Core correction to the jellium sound velocity

In a simple metal, a longitudinal sound wave compresses the ions and the conduction electrons together. In the model used here, the resistance to this compression has two parts: the kinetic energy of the electrons, and the loss of Coulomb attraction where an electron overlaps an ion core. For an empty-core ion of radius r_c, the sound velocity c obeys

c² = Ω_p² (1/k_TF² + r_c²).

Here Ω_p is the ion plasma frequency and k_TF is the Thomas–Fermi wave number. Setting r_c = 0 gives the jellium velocity Ω_p/k_TF.

Model and conventions

SI units are used, and e is the positive elementary charge. The metal has N ions per volume, each of mass M and charge Ze. Its mean conduction-electron density is n = ZN. Three quantities recur:

Ω_p² = Z²e²N/(ε₀M) = Zne²/(ε₀M),
E_F = ħ²k_F²/(2m), with k_F = (3π²n)^(1/3),
k_TF² = 3ne²/(2ε₀E_F).

The symbol m is the electron mass. The electrons form a spin-degenerate Fermi gas at zero temperature, without exchange and correlation energies.

The potential energy of an electron at distance r from one ion is

w(r) = 0 for r < r_c,
w(r) = −Ze²/(4πε₀r) for r > r_c.

Ions repel one another as point charges Ze. The ion density is treated as smooth on the scale of the sound wave. In lattice language, this keeps the term with reciprocal lattice vector G = 0 and omits the terms with G ≠ 0.

Route A: screened forces on a wave of ions

Step 1. Form factor of one ion.

Fourier transforms are defined by w(q) = ∫ w(r) exp(−iq·r) d³r. For a spherical potential, the angular integral gives

w(q) = (4π/q) ∫ r w(r) sin(qr) dr.

For r > r_c the product r w(r) is the constant −Ze²/(4πε₀). The upper end of the integral is made convergent by a factor exp(−ηr), with η → 0 after integration. The integral of sin(qr) from 0 to ∞ is then 1/q. Subtracting the part from 0 to r_c, which equals [1 − cos(qr_c)]/q, leaves cos(qr_c)/q. Hence

w(q) = −Ze² cos(qr_c)/(ε₀q²).

Step 2. Density change of the ions.

Let the ions move along x by u(x,t) = u_q exp[i(qx − ωt)]. To first order in u, conservation of ions gives a density change −N ∂u/∂x. Its amplitude is

N_q = −iqN u_q.

Step 3. Response of the electrons.

The displaced ions apply the potential energy V_ext = w(q)N_q to an electron. Let ν_q be the resulting change of electron number density. The electrons repel one another, so the total potential energy is

V = V_ext + e²ν_q/(ε₀q²).

The electrons are taken to follow the ions statically. In the Thomas–Fermi approximation, the local Fermi energy plus V is constant in space. Since n is proportional to E_F^(3/2), dn/dE_F = 3n/(2E_F), and so

ν_q = −[3n/(2E_F)] V.

Inserting this into the equation for V gives V = V_ext/ε(q), with

ε(q) = 1 + k_TF²/q².

The density change follows from V − V_ext:

ν_q = (ε₀q²/e²)(1/ε − 1) w(q)N_q = Z cos(qr_c)(1 − 1/ε) N_q.

The positive factor at small q means that electrons gather where ions gather. As q → 0, ν_q tends to ZN_q, so the compressed regions become neutral.

Step 4. Equation of motion.

An ion feels the other ions through their point charges and the electrons through w. Its potential-energy amplitude is

Φ_q = Z²e²N_q/(ε₀q²) + w(q)ν_q
= [Z²e²N_q/(ε₀q²)] [1 − cos²(qr_c)(1 − 1/ε)].

The form factor enters twice: once when the ions drive the electrons, and once when the electrons pull on an ion. This is the origin of the squared cosine.

The force amplitude is −iqΦ_q, so Newton's law reads −Mω²u_q = −iqΦ_q. With N_q = −iqN u_q, this becomes

ω² = Ω_p² [sin²(qr_c) + cos²(qr_c)/ε(q)].

Step 5. Long waves.

For small q, sin²(qr_c)/q² tends to r_c². The second term divided by q² is cos²(qr_c)/(q² + k_TF²), which tends to 1/k_TF². Therefore

c² = lim ω²/q² = Ω_p² (1/k_TF² + r_c²).

The next order of the same expansion is

ω²/q² = c² − Ω_p² q² [r_c⁴/3 + r_c²/k_TF² + 1/k_TF⁴] + …

The bracket is positive, so the dispersion curve bends below the line ω = cq as q leaves zero.

Route B: energy of a uniform compression

This route uses no form factor, no dielectric function and no Fourier transform. It calculates the energy of a uniform metal, differentiates it with respect to volume, and applies the elastic wave equation.

Step 1. Kinetic energy.

In a filled Fermi sphere, the mean kinetic energy per electron is

E_F · 3∫x⁴ dx = (3/5)E_F, with x = k/k_F running from 0 to 1.

The kinetic energy per volume is (3/5)nE_F.

Step 2. Core energy.

Write w(r) as a full Coulomb attraction plus a repulsion that acts inside the core. This repulsion is +Ze²/(4πε₀r) for r < r_c and zero outside. It cancels the attraction there, as the definition of w requires.

With smooth ion and electron densities, the full Coulomb energies cancel by neutrality. The core repulsion remains. Its integral over one ion is

A = ∫ [Ze²/(4πε₀r)] 4πr² dr = Ze²r_c²/(2ε₀), with r from 0 to r_c.

An electron density n around each of N ions per volume gives the core energy per volume

nNA = e²r_c²n²/(2ε₀),

where ZN = n was used.

Step 3. Bulk modulus.

The energy per volume is

U(n) = (3/5)nE_F(n) + e²r_c²n²/(2ε₀).

For a fixed number of particles in volume 𝒱, the total energy is 𝒱U(n), and n varies as 1/𝒱. The pressure is P = −d(𝒱U)/d𝒱 = n dU/dn − U. The bulk modulus is

B = −𝒱 dP/d𝒱 = n dP/dn = n² d²U/dn².

Since E_F is proportional to n^(2/3), the first derivative of the kinetic part is E_F and its second derivative is 2E_F/(3n). The second derivative of the core part is e²r_c²/ε₀. Thus

B = (2/3)nE_F + e²r_c²n²/ε₀.

Step 4. Sound velocity.

U depends on density alone, so a change of shape at constant volume costs no energy. The shear modulus is zero, and the longitudinal modulus equals B. For a displacement u(x,t), the pressure change is −B ∂u/∂x. Newton's law for a volume element is

ρ ∂²u/∂t² = B ∂²u/∂x², with ρ = NM = nM/Z.

The velocity is therefore given by

c² = B/ρ = 2ZE_F/(3M) + Zne²r_c²/(ε₀M).

The second term is Ω_p²r_c². For the first term, the definitions give

Ω_p²/k_TF² = [Zne²/(ε₀M)] [2ε₀E_F/(3ne²)] = 2ZE_F/(3M).

The sum is again c² = Ω_p²(1/k_TF² + r_c²).

Worked example: a model wiring metal

Consider a model metal for an interconnect line, treated as bulk. Its assumed parameters are Z = 3, N = 6 × 10²⁸ m⁻³, M = 27 amu and r_c = 0.06 nm. The results below belong to this model.

1. The electron density is n = 1.80 × 10²⁹ m⁻³, and the Fermi energy is 11.6 eV.

2. The ion plasma frequency is Ω_p = 1.87 × 10¹⁴ rad/s.

3. The Thomas–Fermi wave number is k_TF = 20.5 nm⁻¹, so the screening length 1/k_TF is 0.0488 nm.

4. The jellium velocity is Ω_p/k_TF = 9110 m/s.

5. The core part is Ω_p r_c = 1.12 × 10⁴ m/s.

6. The squares add, which gives c = 1.44 × 10⁴ m/s.

The ratio of the core term to the electron term in c² is

Q = k_TF²r_c² = 1.51.

It exceeds 1, so the core term dominates in this model. The core supplies a fraction Q/(1 + Q) = 0.602 of the bulk modulus, whose total is 562 GPa.

The criterion for core dominance is r_c > 1/k_TF. Inserting k_F and the Bohr radius a₀ = 4πε₀ħ²/(me²) into the definition of k_TF gives

k_TF² = 4k_F/(πa₀), and hence Q = 4k_F r_c²/(πa₀).

At fixed r_c, Q grows as n^(1/3). At fixed density, it grows as r_c².

The sound velocity c is plotted against the core radius r_c, together with its jellium and core parts, for fixed Z = 3, N = 6 × 10²⁸ m⁻³ and M = 27 amu. It starts at the jellium velocity and approaches the line Ω_p r_c as the core grows. The two parts are equal at r_c = 1/k_TF = 0.0488 nm, where the core term takes over.

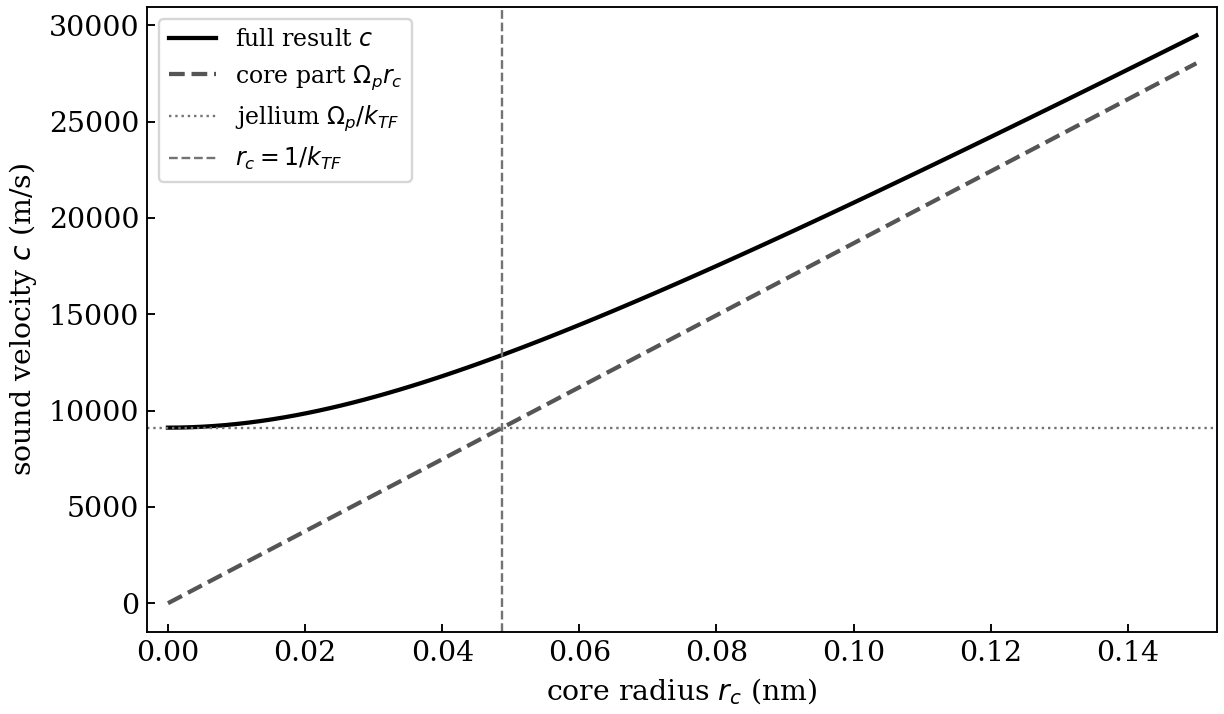

The full dispersion relation shows how a finite wavelength changes the result. At a wavelength of 2 nm it gives a frequency ω/(2π) = 7.116 THz. The straight line c/λ gives 7.225 THz. The full result is lower, in agreement with the sign of the next-order term.

The formula can also be solved for the core radius:

r_c = √(c²/Ω_p² − 1/k_TF²).

Suppose the same model, with its core radius now unknown, has a made-up velocity reading of 12000 m/s. The inferred core radius is 0.0418 nm. A real solution requires a reading at or above the jellium velocity.

Effect of compression on the phonon frequency

The same formula gives the Grüneisen parameter of the long-wave longitudinal mode, γ = −d ln ω/d ln 𝒱 = d ln ω/d ln n. Let the metal be compressed equally in all directions, with Z, M and r_c fixed.

A given mode keeps its number of wavelengths across the sample, so q grows as n^(1/3). In c², the electron term grows as n^(2/3) and the core term grows as n. Differentiating ln(cq) gives

γ = 1/3 + (2/3 + Q)/[2(1 + Q)].

Without a core, γ = 2/3. For Q → ∞, γ tends to 5/6. The model wiring metal has γ = 0.767. The core correction thus raises both the sound velocity and its sensitivity to compression.

What each route assumes

Both routes share these premises:

• Ions have an empty core of fixed radius and repel one another as point charges.

• Electrons form a degenerate gas described by its kinetic energy, and they follow the ions without delay.

• The displacements are small enough for density changes and forces to be linear in u.

• The ion density is smooth, so the terms with G ≠ 0 are omitted.

The last premise does not follow from taking q → 0. Consider a lattice with one ion per cell and Thomas–Fermi screening. Let S(q) be the part of its dynamical matrix that comes from G ≠ 0. A uniform displacement costs no energy, so S(0) = 0. Inversion symmetry gives S(q) = S(−q). A smooth S(q) can therefore start at order q², the same order as the terms that determine c². The formula is the velocity of the G = 0 model, and a lattice calculation must add S(q).

Route A further assumes:

• The electron response is the static Thomas–Fermi response at the wave number q.

In return, it gives the dispersion relation at finite q within the model. It also derives local neutrality in the long-wave limit.

Route B further assumes:

• Each region of the wave is neutral and has the energy density of a uniform metal at the local density.

• The starting state is uniform and held at fixed mean density. Both terms of U give a positive pressure, so the model needs an external constraint. This uniform pressure has no gradient and exerts no net force on a volume element.

In return, it shows directly which energies resist compression. It gives the slope of the dispersion curve at q = 0, while its curvature requires Route A.